\section*{Hole shape from two crossed line exposures in one resist}

\subsection*{Premises and notation}

A thin resist layer lies in the plane $z=0$. It receives two line exposures of the same pitch $P$, one after the other, and is then developed once. The following premises hold throughout.
\begin{enumerate}
\item The two doses add: the light of one exposure does not interfere with that of the other, and the first exposure does not change the response to the second.
\item The resist has positive tone and a sharp threshold: it is removed where the summed dose exceeds $D_t$ and remains elsewhere.
\item The gratings are unbounded, and the dose is a smooth, non-random function of $x$ and $y$ that does not vary through the layer.
\end{enumerate}
Positions are written as phases,
\begin{equation}
X=\frac{2\pi x}{P},\qquad Y=\frac{2\pi y}{P},
\end{equation}
so that a distance $R$ in the $XY$ plane is a length $r=PR/2\pi$ on the wafer. The unit cell is the square $|X|\le\pi$, $|Y|\le\pi$. The function $\arccos$ takes values in $[0,\pi]$, and $\arcsin$ in $[-\pi/2,\pi/2]$. A half-width is the distance from the centre of a hole to its edge in a stated direction.

\subsection*{Problem 1. One line exposure}

Two mutually coherent plane waves of vacuum wavelength $\lambda$ travel in the $xz$ plane at angles $\pm\theta$ to the $z$ axis. Both are polarised along $y$, their amplitudes are $a_1,a_2>0$, and they are in phase at $x=0$. The dose recorded by the resist is proportional to their intensity, convolved with a normalised Gaussian blur of standard deviation $\sigma$ in each direction. Find the pitch and the modulation of the recorded dose.

\paragraph{Solution.}
With $k=2\pi/\lambda$, the two parallel fields add at $z=0$ to give an intensity proportional to
\begin{equation}
\left|a_1e^{ikx\sin\theta}+a_2e^{-ikx\sin\theta}\right|^2
=a_1^2+a_2^2+2a_1a_2\cos qx,\qquad q=2k\sin\theta .
\end{equation}
The blur leaves the constant term unchanged. In the convolution of the cosine, expand $\cos q(x-\xi)$; the part containing $\sin q\xi$ is odd in $\xi$ and integrates to zero, leaving
\begin{equation}
\int_{-\infty}^{\infty}\frac{e^{-\xi^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma}\cos q(x-\xi)\,d\xi
=e^{-q^2\sigma^2/2}\cos qx .
\end{equation}
The pitch is $P=2\pi/q$. If $D_0$ denotes the mean dose of this exposure, the recorded dose is $D_1=D_0(1+V\cos X)$, with
\begin{equation}\label{eq:PV}
P=\frac{\lambda}{2\sin\theta},\qquad
V=\frac{2a_1a_2}{a_1^2+a_2^2}\exp\left(-\frac{2\pi^2\sigma^2}{P^2}\right).
\end{equation}
Since $2a_1a_2\le a_1^2+a_2^2$, the modulation satisfies $0<V\le1$.

\subsection*{Problem 2. The summed dose and its threshold contour}

The second exposure is the first one turned through a right angle. Find the summed dose, reduce the equation of the resist edge to a form with one parameter, and classify the stationary points of the dose.

\paragraph{Solution.}
The second dose is $D_2=D_0(1+V\cos Y)$. By premise 1,
\begin{equation}\label{eq:sum}
D=D_0\left[2+Vf(X,Y)\right],\qquad f(X,Y)=\cos X+\cos Y .
\end{equation}
By premise 2 the edge lies at $D=D_t$, that is, on the contour
\begin{equation}\label{eq:contour}
\cos X+\cos Y=c,\qquad c=\frac{1}{V}\left(\frac{D_t}{D_0}-2\right),
\end{equation}
and the resist is removed where $f>c$. Dose, threshold and modulation thus act on the shape through the single number $c$, which falls as $D_0$ rises.

The gradient of $f$ vanishes where $\sin X=\sin Y=0$. The matrix of second derivatives is diagonal, with entries $-\cos X$ and $-\cos Y$. Hence $(0,0)$ is a maximum with $f=2$, the cell corners $(\pm\pi,\pm\pi)$ are minima with $f=-2$, and the midpoints of the cell sides, $(\pm\pi,0)$ and $(0,\pm\pi)$, are saddles with $f=0$. The corresponding doses are $2D_0(1+V)$, $2D_0(1-V)$ and $2D_0$.

\subsection*{Problem 3. When the openings are isolated holes}

Show that for $0<c<2$ each cell contains one hole, separated from its neighbours by resist. Describe the pattern for the other values of $c$, and express the range of isolated holes as a range of dose.

\paragraph{Solution.}
Let $0<c<2$. On the boundary of the cell one of the two cosines equals $-1$, so that $f\le0<c$ there. The whole boundary stays covered, and no opening passes from one cell to the next.

Inside the cell put $X=R\cos\varphi$, $Y=R\sin\varphi$. Along a ray from the centre,
\begin{equation}\label{eq:fR}
\frac{\partial f}{\partial R}=-\frac{X\sin X+Y\sin Y}{R}<0\qquad(R>0),
\end{equation}
because $u\sin u>0$ for $0<|u|<\pi$. On each ray $f$ therefore falls steadily from $2$ to a value not above zero, and it passes through $c$ once, at a radius $R(\varphi)$. The opening is the region $R<R(\varphi)$: a single hole centred on the dose maximum. These bright holes form a square lattice of pitch $P$.

For $c=0$ use the product form
\begin{equation}\label{eq:product}
f=2\cos U\cos W,\qquad U=\frac{X+Y}{2},\qquad W=\frac{X-Y}{2}.
\end{equation}
In the cell $|U|+|W|\le\pi$, so the two cosines cannot both be negative. The condition $f>0$ then means $|U|<\pi/2$ and $|W|<\pi/2$, which is $|X|+|Y|<\pi$. The opening is a square with its corners on the saddles, where it touches its four neighbours, and the pattern is a checkerboard.

For $-2<c<0$ use $f(X+\pi,Y+\pi)=-f(X,Y)$. The remaining resist, $f\le c$, is a shifted copy of the holes belonging to the level $-c$, so it forms isolated pillars on the dose minima. For $c\ge2$ nothing opens, and for $c\le-2$ no area of resist remains.

Inserting $0<c<2$ in \eqref{eq:contour} gives the dose range of isolated holes,
\begin{equation}\label{eq:range}
\frac{D_t}{2(1+V)}<D_0<\frac{D_t}{2}.
\end{equation}
The holes open at the lower limit and touch at the upper limit; the two limits are in the ratio $1+V$.

\subsection*{Problem 4. Half-widths along the axes and the diagonals}

For $0<c<2$, find the half-width $r_a$ along the axes and the half-width $r_d$ along the diagonals. Prove that they are the largest and the smallest half-widths of the hole.

\paragraph{Solution.}
On the axis $Y=0$ the contour \eqref{eq:contour} reads $\cos X+1=c$, whence
\begin{equation}\label{eq:ra}
\boxed{r_a=\frac{P}{2\pi}\arccos(c-1).}
\end{equation}
On the diagonal $X=Y$ it reads $2\cos X=c$. The edge point has both coordinates equal to $\arccos(c/2)$, and its distance from the centre is $\sqrt2$ times that value:
\begin{equation}\label{eq:rd}
\boxed{r_d=\frac{P}{2\pi}\sqrt2\,\arccos\frac{c}{2}.}
\end{equation}

The function $f$ is unchanged by $X\to-X$, by $Y\to-Y$ and by the exchange of $X$ and $Y$. The hole therefore has the symmetry of a square, and it suffices to follow the edge over $0<\varphi<\pi/4$, where $0<Y<X<\pi$. At fixed $R$ we have $\partial X/\partial\varphi=-Y$ and $\partial Y/\partial\varphi=X$, so
\begin{equation}
\frac{\partial f}{\partial\varphi}=Y\sin X-X\sin Y
=XY\left(\frac{\sin X}{X}-\frac{\sin Y}{Y}\right).
\end{equation}
The function $\sin u/u$ decreases on $(0,\pi)$: the numerator of its derivative, $u\cos u-\sin u$, starts from zero and has the negative derivative $-u\sin u$. Thus $\partial f/\partial\varphi<0$ in the sector. Together with \eqref{eq:fR}, implicit differentiation of $f=c$ gives
\begin{equation}
\frac{dR}{d\varphi}=-\frac{\partial f/\partial\varphi}{\partial f/\partial R}<0 .
\end{equation}
The half-width falls steadily from the axis to the diagonal, and in every direction
\begin{equation}\label{eq:bounds}
r_d\le r(\varphi)\le r_a .
\end{equation}
The hole is a rounded square whose corners point along the axes, towards the nearest holes. Each hole lies within a circle of radius $r_a$ and reaches that circle on the axes, so the thinnest resist wall has the width $P-2r_a$.

\subsection*{Problem 5. Departure from a circle}

Define the shape ratio $\rho=r_a/r_d$. Find its limits at the two ends of the range $0<c<2$ and its leading departure from unity for small holes. Show that it is monotonic in $c$.

\paragraph{Solution.}
Put $s=\sqrt{1-c/2}$, so that $0<s<1$. With $1-\cos u=2\sin^2(u/2)$, equations \eqref{eq:ra} and \eqref{eq:rd} become
\begin{equation}
r_a=\frac{P}{\pi}\arcsin s,\qquad
r_d=\frac{P}{\pi}\sqrt2\,\arcsin\frac{s}{\sqrt2}.
\end{equation}
Small holes have small $s$. The series $\arcsin s=s+s^3/6+O(s^5)$ gives
\begin{equation}
r_a=\frac{Ps}{\pi}\left[1+\frac{s^2}{6}+O(s^4)\right],\qquad
r_d=\frac{Ps}{\pi}\left[1+\frac{s^2}{12}+O(s^4)\right].
\end{equation}
Dividing, and using $s^2=(2-c)/2$, we obtain
\begin{equation}\label{eq:rho}
\rho=\frac{\arccos(c-1)}{\sqrt2\,\arccos(c/2)}
=1+\frac{2-c}{24}+O\left((2-c)^2\right).
\end{equation}
By \eqref{eq:bounds} the hole tends to a circle of radius $Ps/\pi$ as $c\to2$. As $c\to0$, $r_a\to P/2$ and $r_d\to P/(2\sqrt2)$, so $\rho\to\sqrt2$, the ratio of the square found in Problem 3.

For the monotonic behaviour write $u_a=\arcsin s$ and $u_d=\arcsin(s/\sqrt2)$, with $0<u_d<u_a<\pi/2$. Then
\begin{equation}
\frac{d\ln\rho}{d\ln s}=\frac{\tan u_a}{u_a}-\frac{\tan u_d}{u_d}>0,
\end{equation}
because $\tan u/u$ has the positive derivative $(u-\sin u\cos u)/(u^2\cos^2u)$. Hence $\rho$ falls steadily from $\sqrt2$ to $1$ as $c$ rises from $0$ to $2$. At fixed pitch, the size of the hole fixes its shape, and a smaller hole is rounder.

The shape ratio stays close to unity over much of the range and climbs steeply to $\sqrt2$ only as $c\to0$, where the holes are about to touch. The plot compares the exact $\rho$ of \eqref{eq:rho}, which depends on $c$ alone, with the small-hole form $1+(2-c)/24$. The two merge as $c\to2$, but the small-hole form falls increasingly short for larger holes: at $c=1.2$ it gives 1.033 against the exact 1.044.

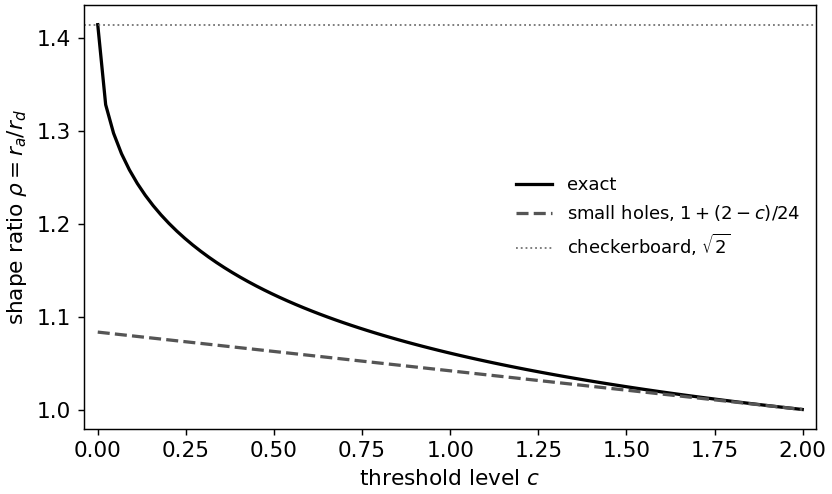

\subsection*{Problem 6. The open area}

Express the area $A$ of one hole as a single integral of the complete elliptic integral
\begin{equation}
K(m)=\int_0^{\pi/2}\frac{d\psi}{\sqrt{1-m\sin^2\psi}},
\end{equation}
and bound the radius of the circle of equal area.

\paragraph{Solution.}
In the variables of \eqref{eq:product} the area element is $dX\,dY=2\,dU\,dW$. The hole is the region $|W|<\arccos[c/(2\cos U)]$ with $|U|<U_0=\arccos(c/2)$. Its four quadrants are equal, so
\begin{equation}
A=\left(\frac{P}{2\pi}\right)^2 8\int_0^{U_0}\arccos\left(\frac{c}{2\cos U}\right)dU .
\end{equation}
Differentiate with respect to $c$. The integrand vanishes at $U_0$, so the moving limit contributes nothing:
\begin{equation}
\frac{dA}{dc}=-\frac{P^2}{\pi^2}\int_0^{U_0}\frac{dU}{\sqrt{m-\sin^2U}},\qquad m=1-\frac{c^2}{4}.
\end{equation}
The substitution $\sin U=\sqrt m\,\sin\psi$ maps the interval onto $0<\psi<\pi/2$ and turns the integral into $K(m)$. Since $A=0$ at $c=2$,
\begin{equation}\label{eq:area}
\frac{A}{P^2}=\frac{1}{\pi^2}\int_c^2K\left(1-\frac{t^2}{4}\right)dt .
\end{equation}
There is one hole in each cell of area $P^2$, so \eqref{eq:area} is the open fraction of the wafer. It tends to $1/2$ at the checkerboard, $c\to0$. By \eqref{eq:bounds} the hole contains the circle of radius $r_d$ and lies inside that of radius $r_a$, so the equal-area radius $r_e=\sqrt{A/\pi}$ lies between $r_d$ and $r_a$.

\subsection*{Problem 7. Sensitivity to dose}

Both exposures are scaled together at fixed $V$ and $D_t$. Find the sensitivities $S_a=dr_a/d\ln D_0$ and $S_d=dr_d/d\ln D_0$, and the level $c$ at which $S_a$ is least. Find also the dose that prints a prescribed axial half-width.

\paragraph{Solution.}
From \eqref{eq:contour}, $dc/d\ln D_0=-D_t/(VD_0)=-(2+Vc)/V$. Differentiating \eqref{eq:ra} and \eqref{eq:rd} and applying the chain rule gives
\begin{equation}\label{eq:S}
S_a=\frac{P}{2\pi}\,\frac{2+Vc}{V\sqrt{c(2-c)}},\qquad
S_d=\frac{P}{2\pi}\,\frac{\sqrt2\,(2+Vc)}{V\sqrt{4-c^2}}.
\end{equation}
Their ratio is $S_d/S_a=\sqrt{2c/(2+c)}$, which is below unity for $0<c<2$. A rise in dose therefore moves the edge farther along the axes than along the diagonals.

The logarithmic derivative of the axial sensitivity is
\begin{equation}
\frac{d\ln S_a}{dc}=\frac{V}{2+Vc}-\frac{1-c}{c(2-c)}
=\frac{(2+V)c-2}{(2+Vc)\,c\,(2-c)}.
\end{equation}
It changes sign once, from negative to positive, so the minimum is at
\begin{equation}\label{eq:best}
c_*=\frac{2}{2+V},\qquad S_a(c_*)=\frac{P}{\pi}\,\frac{\sqrt{1+V}}{V}.
\end{equation}
Finally, \eqref{eq:ra} inverts to $c=1+\cos(2\pi r_a/P)$. The dose that prints an axial half-width $r_a<P/2$ is therefore
\begin{equation}\label{eq:dose}
D_0=\frac{D_t}{2+V\left[1+\cos(2\pi r_a/P)\right]}.
\end{equation}

\subsection*{Problem 8. Displaced and unequal exposures}

(a) Each grating is displaced without rotation. What happens to the holes? (b) The mean doses are $D_0(1+\varepsilon)$ for the grating that varies along $x$ and $D_0(1-\varepsilon)$ for the other, with $|\varepsilon|<1$ and the same $V$. Find the condition for isolated holes and the half-widths along $x$ and $y$.

\paragraph{Solution.}
(a) A displacement of a grating along its own lines leaves its dose unchanged. Displacements $x_0$ and $y_0$ across the lines replace $f$ by $\cos[2\pi(x-x_0)/P]+\cos[2\pi(y-y_0)/P]$. The lattice of holes is translated by $(x_0,y_0)$, and the size and shape of each hole are unchanged.

(b) The mean of the summed dose is still $2D_0$. With $c$ defined as in \eqref{eq:contour}, the edge is
\begin{equation}
(1+\varepsilon)\cos X+(1-\varepsilon)\cos Y=c .
\end{equation}
Both weights are positive, so the left side still falls along every ray in the cell. Its largest value on the cell boundary is $2|\varepsilon|$, reached at one pair of saddles. The argument of Problem 3 then gives isolated holes for $2|\varepsilon|<c<2$. Setting $Y=0$ and $X=0$ in turn,
\begin{equation}\label{eq:xy}
r_x=\frac{P}{2\pi}\arccos\left(1-\frac{2-c}{1+\varepsilon}\right),\qquad
r_y=\frac{P}{2\pi}\arccos\left(1-\frac{2-c}{1-\varepsilon}\right).
\end{equation}
At $\varepsilon=0$ the derivative of $r_x$ with respect to $\varepsilon$ is $-(P/2\pi)\sqrt{(2-c)/c}$. Since $r_y(\varepsilon)=r_x(-\varepsilon)$, the difference is odd in $\varepsilon$:
\begin{equation}\label{eq:diff}
r_y-r_x=\frac{P}{\pi}\sqrt{\frac{2-c}{c}}\;\varepsilon+O(\varepsilon^3).
\end{equation}
The hole is thus elongated along the lines of the stronger exposure.

\subsection*{Problem 9. Crossed EUV gratings}

Two equal orthogonal gratings of pitch $P=40$ nm are exposed with extreme ultraviolet (EUV) light of wavelength $\lambda=13.5$ nm, at the level $c=1.2$. For the questions on dose, take a model system with assumed equal beam amplitudes, an assumed blur $\sigma=4$ nm and an assumed threshold $D_t=60$ mJ/cm$^2$.
\begin{enumerate}
\item[(a)] Find the beam angle, the modulation and the dose of each exposure.
\item[(b)] Find the half-widths, the shape ratio, the thinnest wall and the open area.
\item[(c)] Find the dose sensitivities and the dose range that keeps the axial width within $\pm10\,\%$ of its nominal value.
\item[(d)] Find the widths along $x$ and $y$ for an imbalance $\varepsilon=0.05$.
\item[(e)] For equal exposures, find the widest hole with $\rho\le1.02$ at this pitch.
\end{enumerate}

\paragraph{Solution.}
(a) Equation \eqref{eq:PV} gives $\sin\theta=0.169$, so $\theta=9.72^\circ$, and the modulation of the model is $V=0.821$. By \eqref{eq:contour} each exposure needs the mean dose
\begin{equation}
D_0=\frac{D_t}{2+Vc}=20.1\ \mathrm{mJ/cm^2}.
\end{equation}
This lies inside the range \eqref{eq:range} of isolated holes, which for the model extends from 16.5 to 30 mJ/cm$^2$.

(b) Since $0<c<2$, the pattern is a square lattice of isolated holes. Equations \eqref{eq:ra} and \eqref{eq:rd} give
\begin{equation}
r_a=\frac{P}{2\pi}\arccos(0.2)=8.72\ \mathrm{nm},
\end{equation}
\begin{equation}
r_d=\frac{P}{2\pi}\sqrt2\,\arccos(0.6)=8.35\ \mathrm{nm}.
\end{equation}
The full width is 17.4 nm along the axes and 16.7 nm along the diagonals. The shape ratio is $\rho=1.044$, so the hole is 4.4\,\% wider along the axes. The thinnest wall is $P-2r_a=22.6$ nm. Solving $\cos(R\cos\varphi)+\cos(R\sin\varphi)=c$ at intermediate angles shows the steady fall proved in Problem 4:
\begin{center}
\begin{tabular}{c|cccc}
$\varphi$ & $0$ & $\pi/12$ & $\pi/6$ & $\pi/4$ \\ \hline
$r$ (nm) & 8.718 & 8.614 & 8.431 & 8.349
\end{tabular}
\end{center}
Numerical integration of \eqref{eq:area} gives an open fraction of 14.3\,\% and a hole area of 228 nm$^2$. The equal-area radius is $r_e=8.53$ nm, between $r_d$ and $r_a$. All results of this part follow from $P$ and $c$ and are independent of the assumed blur and threshold.

(c) For the model, \eqref{eq:S} gives $S_a=23.6$ nm and $S_d=20.5$ nm. To first order, a dose rise of 1\,\% increases the full width by 0.47 nm along the axes and by 0.41 nm along the diagonals. The permitted axial widths run from 15.7 to 19.2 nm. By \eqref{eq:dose} they are printed by mean doses from 19.4 to 20.9 mJ/cm$^2$ per exposure, a range equal to 7.4\,\% of the nominal dose.

(d) The condition $2|\varepsilon|<c$ holds, so the holes remain isolated. Equation \eqref{eq:xy} gives $2r_x=16.94$ nm and $2r_y=17.98$ nm. The widths differ by 1.04 nm, and the linear term of \eqref{eq:diff} gives 1.04 nm for this difference. The imbalance thus produces a larger difference of widths than the 0.74 nm between axis and diagonal at equal doses.

(e) Because $\rho$ falls steadily with $c$, the requirement sets a lower bound on $c$. Solving $\rho=1.02$ with the closed form in \eqref{eq:rho} gives $c\ge1.58$, and by \eqref{eq:ra} the widest such hole has an axial width of 12.1 nm. In the model it needs $D_0=18.2$ mJ/cm$^2$ and has $S_a=31.4$ nm. By \eqref{eq:best} the least axial sensitivity of the model, 20.9 nm, occurs at $c_*=0.709$, below both levels considered. Raising $c$ from 1.2 to 1.58 therefore makes the hole rounder, reduces its axial width from 17.4 to 12.1 nm, and increases its axial sensitivity to dose by the factor 1.33.